# Why does the charge stay lopsided?

Two electrons of opposite spin share one orbital on two identical sites. Moving charge $y$ from one site to the other costs kinetic energy $T_s$, on a scale set by the hopping strength $t$. In this model the interaction energy is $E_{Hxc}=gy^2$ plus a constant. A negative $g$ therefore rewards an uneven split.

The black curve, calculated exactly for the model, is the kinetic cost per unit of further shift. Each straight line is the matching interaction gain.

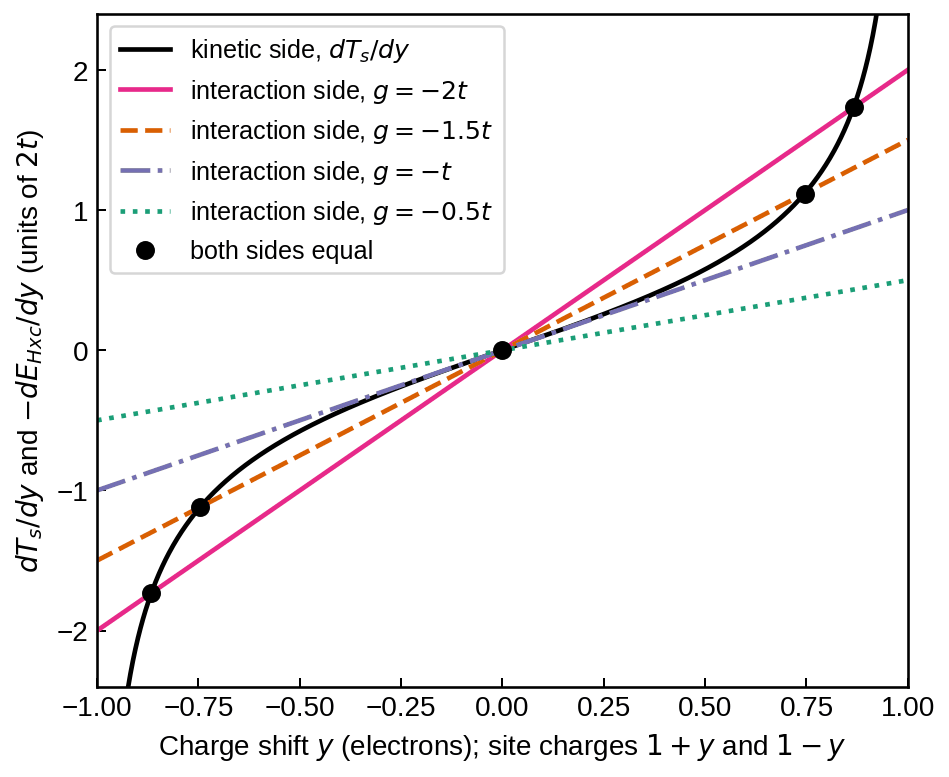

## Questions

1. Follow the solid magenta line. At which of its three dots does the charge return after a small nudge?
2. Estimate the energy difference, in units of $t$, between the central dot and an outer magenta dot.
3. Now weaken the attraction smoothly, so that the line turns towards the horizontal. Do the outer balance points vanish suddenly at some finite $y$, or in another way? Which feature of the black curve decides this, and at what $g$ are they gone?

## Worked solution

**1.** The total energy has slope

$$\frac{dE}{dy}=\text{black}-\text{line}.$$

Just right of the centre, magenta lies above black. The gain exceeds the cost, so a small shift grows: the central balance is unstable.

At the right outer dot the order swaps. Short of the dot, the gain wins and pushes $y$ outwards; beyond it, the cost wins and pushes $y$ back. This dot is stable, and by symmetry so is the left one. The lopsided charge persists because the black curve climbs ever more steeply and must overtake the line.

**2.** The energy released is the area between magenta and black, from the centre to the outer dot. Reading the vertical gap:

| $y$ | 0 | 0.25 | 0.50 | 0.75 | outer dot |
|---|---|---|---|---|---|
| gap | 0 | 0.25 | 0.4 | 0.4 | 0 |

The first three strips give

$$0.25\times\left(0.25+0.4+\tfrac{0.4}{2}\right)\approx0.21.$$

The last sliver, about 0.12 wide, adds $\tfrac12\times0.12\times0.4\approx0.02$. The total is 0.23. The vertical axis counts in units of $2t$, so the lopsided state lies lower by about $0.5t$.

**3.** They slide inwards and merge with the central point, without a jump. To the right of the centre, the black curve gets steeper all the way. A line through the origin therefore meets it again only if the line starts out steeper than the curve, and a slightly steeper line meets it again at a small $y$.

The limiting line is the one that hugs the black curve at the centre; its entry in the legend gives the critical $g$. The dotted line is flatter still. There the even split is stable against charge shifts, **although the interaction still favours unevenness**: the kinetic cost outweighs the reward from the very first step.